# Only one of these two fans closes

The curves do draw together towards the dotted line in both panels, but that doesn't make the capacity diverge in both. It diverges only in (a), and there only at half filling. You can check this from the figure, and get a fair estimate of the capacity itself, although it isn't plotted.

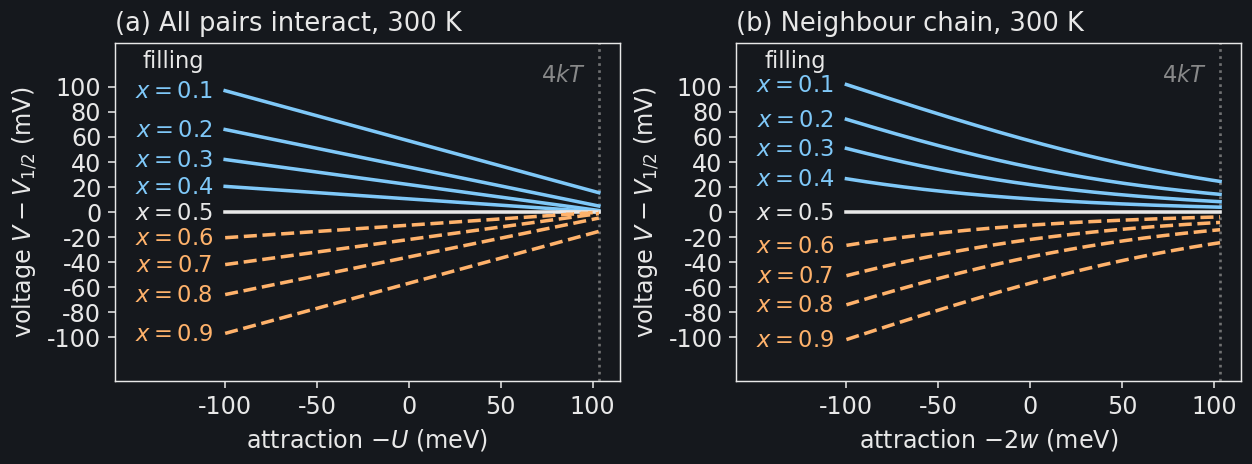

## Turning gaps into capacity

Each curve belongs to one fixed filling $x$, the fraction of host sites that hold a guest ion with its electron. To charge or discharge a given host, you therefore move vertically from curve to curve, not along one.

The differential capacity per site is the charge taken up per drop in voltage. Between two neighbouring fillings,

$$C \approx \frac{e\,\Delta x}{|\Delta V|},$$

where $e$ is the elementary charge. Narrow vertical gaps mean a large capacity.

Try it at zero attraction, where the panels must agree. The curves for $x=0.4$ and $x=0.6$ lie about 20 mV apart, so

$$C \approx \frac{0.2\,e}{0.020\ \mathrm{V}} = 10\ e/\mathrm{V}\ \text{per site}.$$

Now repeat this at the dotted line in (b), with the same two curves. The gap is small but open, and you should get roughly 25 $e/\mathrm{V}$. That is a large capacity, but a finite one. In (a), the same two curves have merged to within the line width, so the estimate has no upper limit that you can read.

## Subtracting versus dividing

Is (b) merely late, with its gap due to close a little further right? Follow the $x=0.4$ curve in each panel and note its height at $-100$, $0$ and $+100$ meV.

In (a), each step *subtracts* the same amount, and a quantity that shrinks this way reaches zero. In (b), each step *divides* the height by about the same factor, a little over two and a half. A quantity that shrinks this way never gets there.

Three readings can't prove what happens beyond the frame, but the exact solution of the chain confirms the pattern. At half filling,

$$C=\frac{e^2}{4kT}\,\exp\!\left(\frac{-2w}{4kT}\right),$$

where $w$ is the energy of a pair of adjacent guests (negative for attraction), $k$ the Boltzmann constant and $T$ the temperature. This is finite for any finite attraction at nonzero temperature.

The difference lies in who interacts with whom. In (a), every guest interacts equally with all the others, with a strength set by $U$. In (b), each site has just two neighbours. The horizontal axes are matched so that a guest entering an almost full host gains the same interaction energy in both models.

In the chain, attraction gathers the guests into runs. Splitting a run in two breaks just one bond, however long the run is, and there are many places to do it. Thermal motion therefore keeps breaking the runs up, and the chain never separates into a guest-rich and a guest-poor part. Stronger attraction makes the runs longer, which raises the capacity without making it diverge.

## Away from half filling

Even in (a), look at the outer curves where they meet the dotted line: they're still clearly separated. Between $x=0.1$ and $x=0.2$ the voltage drops by about 10 mV, which gives

$$C \approx \frac{0.1\,e}{0.010\ \mathrm{V}} = 10\ e/\mathrm{V}.$$

So at the very attraction where the half-filled host has a diverging capacity, a host filled to about 15% has roughly the capacity that a half-filled one has with no attraction at all.

Both panels describe idealised rigid hosts with equivalent sites, and the divergence in (a) belongs to the limit of very many sites. For a real electrode, you can use the same gap method on measured equilibrium voltages: choose two nearby fillings and divide the charge between them by the voltage drop. The result is an average over that interval, so choose closer fillings wherever the voltage curve bends strongly.